Problem 1. A half-space with a fixed boundary value

Lecturer: Silicon fills x > 0 and a thick oxide fills x < 0. The dopant concentrations, in atoms per volume, are C_Si(x, t) and C_ox(x, t). At t = 0 the silicon holds a uniform concentration C₀ and the oxide is empty. The oxide is inert: it neither grows nor dissolves, so the interface stays at x = 0. In each medium the dopant obeys Fick's laws with a constant, positive diffusivity, without drift, trapping or clustering:

∂C_Si/∂t = D_Si ∂²C_Si/∂x²,  ∂C_ox/∂t = D_ox ∂²C_ox/∂x².

Find the silicon profile and the flux toward the oxide when C_Si(0, t) is held at a constant value C_s.

Solution

Student: The conditions contain no length, so I try a function of η = x/(2ℓ), with ℓ = √(D_Si t). With primes for d/dη, the diffusion equation becomes C_Si″ + 2ηC_Si′ = 0. Then C_Si′ is proportional to exp(−η²), and the values C_s at the interface and C₀ far away give

C_Si = C₀ − (C₀ − C_s) erfc(x/(2ℓ)),  (1)

where erfc η is 2/√π times the integral of exp(−y²) from η to ∞.

Lecturer: Count the flux as positive toward the oxide, that is, along −x. At the interface it is D_Si ∂C_Si/∂x, and (1) gives

J_Si = (C₀ − C_s) √(D_Si/(πt)).  (2)

Problem 2. Joining silicon and oxide

Lecturer: Now impose two interface conditions. The two sides are in local equilibrium, C_Si(0, t) = m C_ox(0, t), with a constant segregation coefficient m > 0. In this convention m < 1 means that the oxide side has the higher concentration. The interface stores no dopant, so D_Si ∂C_Si/∂x = D_ox ∂C_ox/∂x at x = 0. Find C_s.

Solution

Student: But nothing holds C_s fixed any longer. The oxide accumulates dopant, so why shouldn't C_s rise with time?

Lecturer: Try a constant C_s and see whether both conditions can be met. Define r = √(D_ox/D_Si), so that the diffusion length in the oxide is √(D_ox t) = rℓ. The method of Problem 1, with boundary value C_s/m and zero concentration far away, gives for x < 0

C_ox = (C_s/m) erfc(−x/(2rℓ)).  (3)

The flux entering the oxide is J_ox = (C_s/m) √(D_ox/(πt)).

Student: That falls as 1/√t, like (2). Time cancels from J_Si = J_ox and leaves C₀ − C_s = rC_s/m. With the abbreviation f = r/(m + r),

C_s = mC₀/(m + r),  C₀ − C_s = fC₀,  C_ox(0, t) = C₀/(m + r).  (4)

So the oxide takes up dopant by widening its profile at a fixed height. Still, that is one solution. Could there be another, with a drifting C_s?

Lecturer: Suppose there are two, with differences w in the silicon and v in the oxide that decay far from the interface. The differences start at zero and obey the same diffusion equations and interface conditions. Form W = ∫w² dx + m∫v² dx, each integral over its own medium. Integration by parts gives

dW/dt = −2D_Si ∫(∂w/∂x)² dx − 2mD_ox ∫(∂v/∂x)² dx + 2B,

where B = mvD_ox ∂v/∂x − wD_Si ∂w/∂x, taken at x = 0. There w = mv and the fluxes are equal, so B = 0. Thus W starts at zero, cannot increase and cannot be negative. It stays zero, and the two solutions coincide.

Problem 3. The lost dose

Lecturer: Find the dose Q, the number of atoms per interface area that have left the silicon by time t. Check it against the content of the oxide, and determine which medium limits it.

Solution

Student: The flux (2) diverges at t = 0. Doesn't that make the dose infinite?

Lecturer: The singularity is integrable, since the integral of 1/√t′ from 0 to t is 2√t. Insert C₀ − C_s = fC₀ in (2) and integrate:

Q = 2C₀ √(D_Si t/π) · r/(m + r).  (5)

For the check, define

g(z) = exp(−z²) − √π z erfc z.

Its derivative is −√π erfc z and it vanishes at infinity, so the integral of erfc from z to ∞ is g(z)/√π. It follows that g(0) = 1 and that 0 < g(z) ≤ exp(−z²) for z ≥ 0.

Student: Then the deficit under (1) is fC₀ · 2ℓ/√π, and the content of (3) is [C₀/(m + r)] · 2rℓ/√π. Both equal (5). The share of Q lying deeper than a distance d in the oxide is g(d/(2rℓ)). But I would expect any m < 1 to strip the silicon at the interface, since the oxide is then the preferred medium.

Lecturer: The fractional depletion f compares m with r, not with 1. It reaches one half at r = m. Define two reference doses,

Q_sink = 2C₀ √(D_Si t/π),  Q_fill = 2(C₀/m) √(D_ox t/π).

The first is the loss to a perfect sink, C_s = 0. The second is the uptake of an oxide in contact with undepleted silicon, C_s = C₀. Since Q = fQ_sink = (1 − f)Q_fill,

1/Q = 1/Q_sink + 1/Q_fill.

Hence Q is smaller than both. As r/m → ∞, Q/Q_sink → 1 and transport in the silicon sets the loss. As r/m → 0, Q/Q_fill → 1 and the loss is set by m and by transport in the oxide.

Problem 4. The other surface

Student: Silicon above a buried oxide is a layer, and (5) was derived for a half-space. What entitles us to use it?

Lecturer: Give the layer a thickness H and seal its top, so that no flux crosses x = H. Keep the oxide a half-space. Find the lost dose Q_H and bound its difference from Q.

Solution

Lecturer: Work with the deficit u = C₀ − C_Si and write E(y) = erfc(y/(2ℓ)). The half-space solution is u = fC₀E(x). Adding its mirror image fC₀E(2H − x) cancels the slope at x = H.

Student: But that image reaches x = 0 and spoils both interface conditions.

Lecturer: Repair them with two more terms. For a term E(a − x) in u, with a ≥ 2H, add ρE(a + x) to u and τE(a − x/r) to C_ox. Each term solves the diffusion equation of its medium and vanishes there as t → 0. Segregation requires −(1 + ρ) = mτ, and flux continuity requires 1 − ρ = −rτ. Therefore

τ = −2/(m + r),  ρ = (m − r)/(m + r) = 1 − 2f.

Each new term in u needs its own mirror image in the top surface. Repeating both steps gives

u = fC₀ Σ ρⁿ [E(2nH + x) + E(2(n + 1)H − x)],  n = 0, 1, 2, …  (6)

The series converges because |ρ| < 1 and E is bounded.

Student: Integrated across the layer, the bracket becomes the integral of E(y) from 2nH to 2(n + 1)H. With z = H/ℓ that is (2ℓ/√π)[g(nz) − g((n + 1)z)]. Collecting equal arguments and using 1 − ρ = 2f, I get

Q_H = Q [1 − 2f Σ ρⁿ⁻¹ g(nz)],  n = 1, 2, 3, …  (7)

Lecturer: Now use |ρ| < 1 and g(nz) ≤ exp(−n²z²) ≤ exp(−nz²), and sum the geometric series:

|Q_H − Q|/Q ≤ 2f/[exp(H²/(D_Si t)) − 1].  (8)

The right side grows with time. For a chosen relative tolerance δ, the difference therefore stays within δ up to

t_δ = H²/[D_Si ln(1 + 2f/δ)].  (9)

For the dose, t ≤ t_δ is a quantitative form of the condition "before the profile reaches the other surface".

Problem 5. Boron above a buried oxide

Lecturer: A silicon layer of thickness H = 1000 nm, sealed on top, contains boron at C₀ = 10¹⁷ cm⁻³. It lies on an empty buried oxide, treated as a half-space, and is annealed at 1100 °C for t = 3600 s. Keep the premises of Problems 1 and 2. For this temperature assume the model values D_Si = 2 × 10⁻¹³ cm²/s, D_ox = 2 × 10⁻¹⁷ cm²/s and m = 0.3, so that the results are those of this model. Find the interface concentrations and the lost dose, and check the influence of the top surface.

Solution

Student: The diffusion lengths are ℓ = 268 nm in the silicon and rℓ = 2.68 nm in the oxide, with r = 0.0100. Then f = 0.0323. By (4), the silicon side of the interface sits at 9.68 × 10¹⁶ cm⁻³ and the oxide side at 3.23 × 10¹⁷ cm⁻³. That exceeds C₀. How can boron diffuse toward a higher concentration?

Lecturer: The step at the interface is fixed by the equilibrium condition, while Fick's law acts within each medium. The profiles mC_ox and C_Si join continuously and rise monotonically from 0 deep in the oxide to C₀ deep in the silicon, so on both sides the flux runs down the gradient. From (5),

Q = 9.77 × 10¹⁰ cm⁻².

A fraction 0.99 of this dose lies within 8.62 nm of the interface, as follows from solving g(d/(2rℓ)) = 1 − 0.99 for d.

Student: A perfect sink would take Q_sink = 3.03 × 10¹² cm⁻², whereas Q_fill = 1.01 × 10¹¹ cm⁻². Yet (5) has √D_Si in front. Wouldn't doubling D_Si multiply the loss by √2?

Lecturer: It also divides r by √2. Doubling D_Si multiplies Q by √2(m + r)/(√2m + r) = 1.010, while doubling D_ox multiplies it by √2(m + r)/(m + √2r) = 1.396. Here r < m, so the oxide is the main limit on the loss. Faster diffusion in the silicon mostly spreads the deficit over a greater depth and lowers its height.

How slow would diffusion in the silicon have to be to limit the loss? The plot shows Q, Q_sink and Q_fill against D_Si, with D_ox = 2 × 10⁻¹⁷ cm²/s, m = 0.3, C₀ = 10¹⁷ cm⁻³ and t = 3600 s held fixed. Q follows Q_sink and grows as √D_Si only well below D_Si = D_ox/m² = 2.2 × 10⁻¹⁶ cm²/s, where r = m, while our model value lies far above this crossover, where Q has leveled off just under Q_fill.

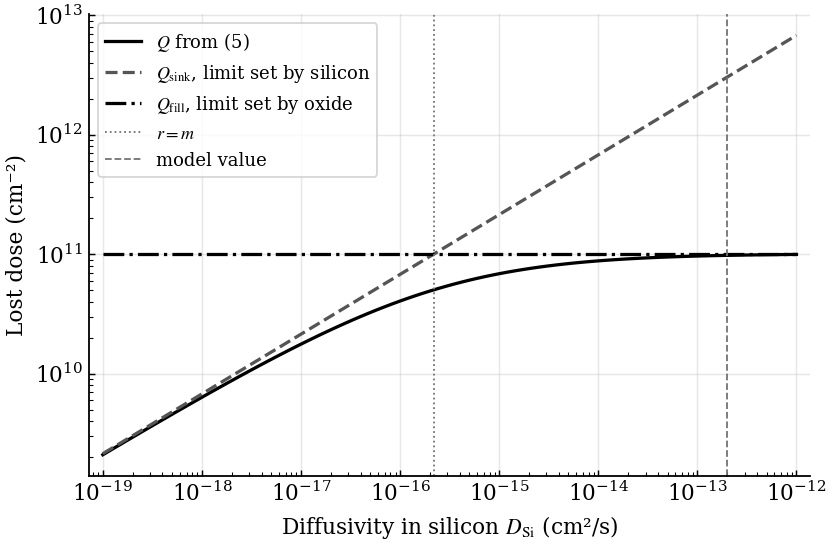

Student: That leaves the top surface. At x = H, (6) gives a deficit of 1.68 percent of the interface deficit fC₀. By (8), the relative difference between Q_H and Q is at most 6.0 × 10⁻⁸. For δ = 0.001, (9) gives t_δ = 1.20 × 10⁴ s, which is longer than the anneal.

Lecturer: So (5) holds for this layer within that tolerance. Of its initial dose C₀H = 1.00 × 10¹³ cm⁻², the model layer loses 9.77 × 10¹⁰ cm⁻², or 0.977 percent, to the buried oxide.